Miscorrection containment in an on-die single-error-correcting code

A DRAM with on-die error correction returns data bits after decoding and keeps its check bits hidden. If a retention test charges one data bit at a time, the data bits that come back wrong expose inclusion relations between the columns of the hidden parity matrix. The derivation below obtains this rule, shows when it determines the code, and applies it to a (7,4) Hamming code.

1. Premises and conventions

All bit arithmetic is modulo 2, so 1 + 1 = 0.

(a) The code is linear and systematic, with k data bits d₁ … d_k and r check bits c₁ … c_r. The check bits are c = P d, where P is an r × k binary matrix. Its column j is called pⱼ. The parity-check matrix is H = [P | I], with I the r × r identity matrix. Every codeword x = (d, c) satisfies H x = P d + c = 0.

(b) The code corrects any single error. Single errors at different positions must then give different nonzero syndromes, so all columns of H are nonzero and distinct.

(c) The decoder computes the syndrome s = H y of the word y that it reads. If s = 0, it changes nothing. If s equals a column of H, it flips the bit at that position. If s is nonzero and equals no column, it changes nothing.

(d) A charged cell stores 1 and a discharged cell stores 0, for data and check cells alike. Raw errors go from charged to discharged, that is, from 1 to 0. Any subset of the charged cells may fail.

The support of a column, S(pⱼ), is the set of rows in which it has a 1. Its size is the weight wⱼ. The columns of I have weight 1 and take up all r vectors of that weight. By (b), every column of P therefore has weight at least 2.

A miscorrection at data bit j means that the decoder flips this bit although its cell holds the right value.

2. Which cells can fail

Write a data word in which data bit i is 1 and all other data bits are 0. The check bits become c = pᵢ. The charged cells are therefore

• data bit i,
• check bit m for every row m in S(pᵢ).

There are 1 + wᵢ charged cells. All other cells are discharged and, by (d), cannot fail.

Describe a raw error by two items: a number a, equal to 1 if data bit i fails and 0 if it does not, and the set T of failing check bits. The set T is a subset of S(pᵢ).

3. Which syndromes can occur

Let x be the stored codeword and e the error vector, so that y = x + e. Since H x = 0,

s = H y = H e = a pᵢ + 1_T,

where 1_T is the column with ones in the rows of T and zeros elsewhere. There are two cases.

Case a = 0. Then s = 1_T, and the support of s is T.

Case a = 1. Then s = pᵢ + 1_T. In the rows of T both terms are 1 and cancel. In the remaining rows of S(pᵢ) the first term alone is 1. The support of s is S(pᵢ) without T.

In both cases the support of s lies within S(pᵢ). Conversely, take any subset U of S(pᵢ). It is the support of a syndrome for exactly two raw errors:

• a = 0 with T = U,
• a = 1 with T = S(pᵢ) without U.

The reachable syndromes are thus all the binary columns whose support lies within S(pᵢ), and each arises in two ways. The two errors are complements of each other within the charged cells. They share a syndrome because the charged cells form a codeword, whose columns of H add up to zero.

4. The containment rule

Take a data bit j different from i. Its cell is discharged and holds its correct value 0. Any flip of this bit by the decoder is therefore a miscorrection. By (c) and the distinctness of the columns, the flip happens exactly when s = pⱼ. By section 3, this syndrome is reachable exactly when S(pⱼ) lies within S(pᵢ). Hence:

With data bit i alone charged among the data bits, a miscorrection at data bit j ≠ i is possible if and only if S(pⱼ) ⊆ S(pᵢ).

The "only if" part can be seen in a single row. Suppose row m belongs to S(pⱼ) but not to S(pᵢ). Then neither data bit i nor any charged check bit enters parity equation m. No allowed error can make sₘ = 1, whereas pⱼ requires it.

The condition j ≠ i matters for the observation. A miscorrection at j ≠ i turns a written 0 into a returned 1. A raw error cannot do this, so one such event proves containment. At j = i, the syndrome pᵢ has two origins. If data bit i alone fails, the flip restores it. If all the charged check bits fail and data bit i survives, the flip turns it from 1 to 0. The returned word then looks the same as one with an uncorrected loss of charge at bit i. The diagonal case is therefore left out of the test record.

5. How many cells must fail, and how often it happens

Let S(pⱼ) ⊆ S(pᵢ) with j ≠ i. Because the columns are distinct, the inclusion is strict and wᵢ ≥ wⱼ + 1. The two raw errors that produce s = pⱼ are

• failure of the wⱼ check bits in S(pⱼ), with data bit i intact,
• failure of data bit i and of the wᵢ − wⱼ check bits in S(pᵢ) outside S(pⱼ).

They contain wⱼ and 1 + wᵢ − wⱼ failures. Both numbers are at least 2, as they must be for a code that corrects single errors.

Now add a probability model: each charged cell fails with the same probability q, independently of the others, and 0 < q < 1. In the first error, wⱼ cells fail and 1 + wᵢ − wⱼ survive. In the second, the two numbers are exchanged. The errors exclude each other, so their probabilities add:

Pᵢⱼ = q^wⱼ (1 − q)^(1 + wᵢ − wⱼ) + q^(1 + wᵢ − wⱼ) (1 − q)^wⱼ.

This is positive whenever containment holds. When containment fails, the probability is zero. Repeated independent tests therefore find every allowed miscorrection with a probability that tends to 1.

6. From the test record to the code

Charge each data bit in turn and list the other data bits at which miscorrections appear. Call this list the row of data bit i. After enough tests it contains every j ≠ i with S(pⱼ) ⊆ S(pᵢ).

Renumbering the check bits permutes the rows of P and leaves every inclusion unchanged. The record can therefore determine P at best up to the numbering of the check bits.

For a full-length code it does determine P to this extent. Full length means that every binary column of weight 2 or more occurs in P, so that k = 2^r − r − 1. Let r ≥ 3. The reconstruction runs as follows.

Step 1: find the columns of weight 2. A support of size 2 strictly contains no support of size 2 or more, so its row is empty. A larger support contains pairs, and every pair is the support of some column. Its row is not empty. The data bits with empty rows are thus those of weight 2. Call them pair bits.

Step 2: find the other weights. A column of weight w contains w(w − 1)/2 pairs. This number grows with w, so the count of pair bits in a row gives the weight.

Step 3: find which pairs overlap. Two different pairs with a common check bit have a union of size 3, which is the support of a weight-3 column. Two disjoint pairs have a union of size 4, which fits in no support of size 3. Two pair bits therefore share a check bit exactly when both appear in the row of some weight-3 data bit.

Step 4: find the check bits. For r = 3 there are three pairs, and each is fixed by the one check bit that it lacks. Any assignment of the three pairs to the three pair bits is then a mere numbering of the check bits.

For r ≥ 4, look for families of r − 1 pair bits in which every two overlap. Suppose such a family contains {1,2} and {1,3}. Any further member either contains 1 or is {2,3}. If {2,3} is a member, any other pair would have to meet all three of these pairs. It would then contain two of the elements 1, 2, 3 and would be one of the three already listed. The family is then just the three pairs within {1,2,3}, and all three appear in the row of one weight-3 data bit. Discard such families. In every other family, all members share one check bit. Since r − 1 pairs contain a given check bit, the family consists of all of them. There is one such family for each check bit. Number the families in any order.

Step 5: write the columns. A pair bit belongs to two families, and these give its two ones. The support of a heavier column is the union of the pairs in its row. This completes P.

The full-length premise is needed. Take r = 4 and k = 2. The columns (1,1,0,0) and (0,0,1,1) contain neither one the other, and the same is true of (1,1,0,0) and (1,0,1,0). Both codes give two empty rows. Yet the supports are disjoint in the first code and overlap in the second, so no renumbering of check bits turns one into the other.

7. Illustration: a (7,4) Hamming code

Here k = 4 and r = 3, which satisfies k = 2^r − r − 1. Let the hidden columns be

p₁ = (1,1,0), p₂ = (1,0,1), p₃ = (0,1,1), p₄ = (1,1,1).

Charge data bit 4. The stored codeword, data bits first, is (0,0,0,1,1,1,1). Its four charged cells are d₄, c₁, c₂ and c₃. Their 16 possible raw errors fall into eight complementary couples:

Syndrome | failing cells, either | or | decoder flips
(0,0,0) | none | d₄ c₁ c₂ c₃ | nothing
(1,0,0) | c₁ | d₄ c₂ c₃ | c₁
(0,1,0) | c₂ | d₄ c₁ c₃ | c₂
(0,0,1) | c₃ | d₄ c₁ c₂ | c₃
(1,1,0) | c₁ c₂ | d₄ c₃ | d₁
(1,0,1) | c₁ c₃ | d₄ c₂ | d₂
(0,1,1) | c₂ c₃ | d₄ c₁ | d₃
(1,1,1) | c₁ c₂ c₃ | d₄ | d₄

Data bits 1, 2 and 3 can all be miscorrected. For example, if c₁ and c₂ fail, the data return as (1,0,0,1) instead of (0,0,0,1). If d₄ and c₃ fail, they return as (1,0,0,0). In both cases data bit 1 changes from 0 to 1.

Charge data bit 1 instead. The stored codeword is (1,0,0,0,1,1,0), and the third syndrome bit stays 0. The columns p₂, p₃ and p₄ all have a 1 there, so no other data bit can be miscorrected. The same argument applies to data bit 2 with the second syndrome bit and to data bit 3 with the first.

The complete record is

Charged data bit | possible miscorrections
1 | none
2 | none
3 | none
4 | 1, 2, 3

From this record, a tester who knows that the code is full-length with k = 4 reads that data bit 4 has the column (1,1,1). The other three data bits have the three columns of weight 2, in an order that depends on the numbering of the check bits.

For the number of tests, take a model in which each charged cell fails with an assumed probability q = 0.05 during the retention pause, independently in all cells and words. With w₄ = 3 and wⱼ = 2, section 5 gives for each of the three data bits j = 1, 2, 3 the probability

P₄ⱼ = 2 q² (1 − q)² = 0.00451.

The chance that a given one of these bits shows no miscorrection in N tested words is (1 − P₄ⱼ)^N. The chance that at least one of the three is missed is at most the sum of the three chances, 3(1 − P₄ⱼ)^N. Require this bound not to exceed δ = 10⁻⁶. Since ln(1 − P₄ⱼ) is negative, dividing by it reverses the inequality:

N ≥ ln(δ/3) / ln(1 − P₄ⱼ).

The smallest whole number that satisfies this is N = 3298 words with data bit 4 charged.

Identifying the code takes fewer words per pattern. In this full-length code, data bit 4 is the one data bit that can cause a miscorrection elsewhere, so a single event at any of the three positions settles the matter. The three events have different syndromes and exclude each other within a word, so one of them occurs with probability 3P₄ⱼ = 0.0135. The condition (1 − 3P₄ⱼ)^N′ ≤ δ gives N′ = 1014 words. As the tester does not know in advance which data bit has the heavy column, each of the four patterns is written to N′ words, which makes 4056 word tests in all. In this model they reveal the (7,4) code, up to the numbering of its check bits, with a probability of at least 1 − δ.

The failure probability q of a charged cell is varied in the plot, which shows the required numbers of words N and N′ with data bit 4 charged, at fixed δ = 10⁻⁶. Both numbers fall as q rises, steeply at small q and hardly at all near q = 1/2. Over the whole range shown, N′ stays below N, so identifying the code takes fewer words per pattern than seeing all three miscorrections.

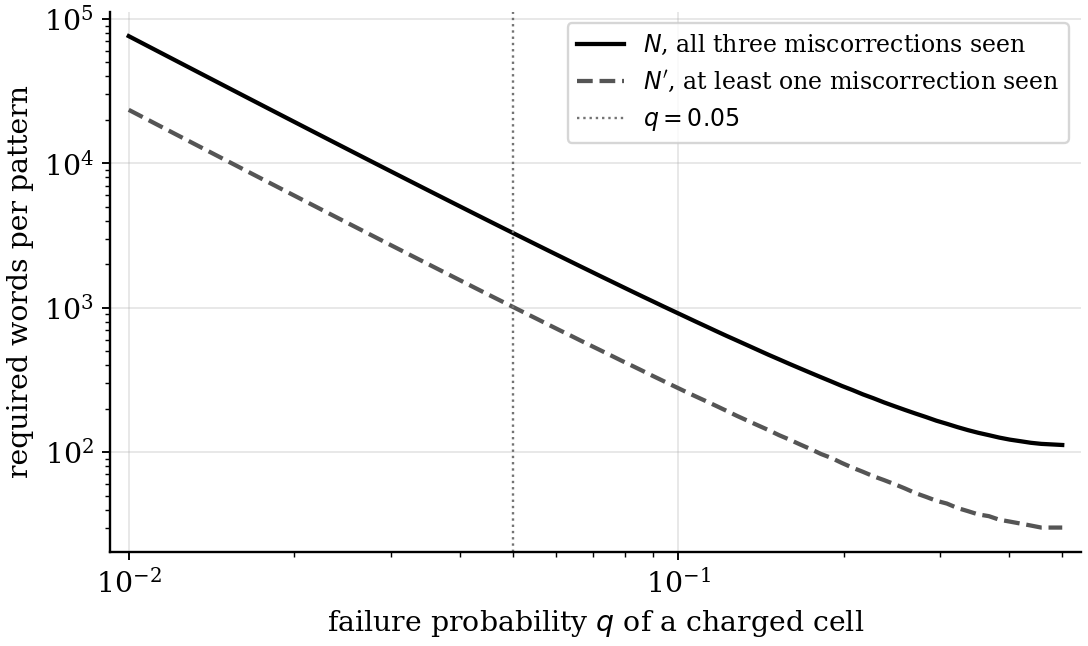

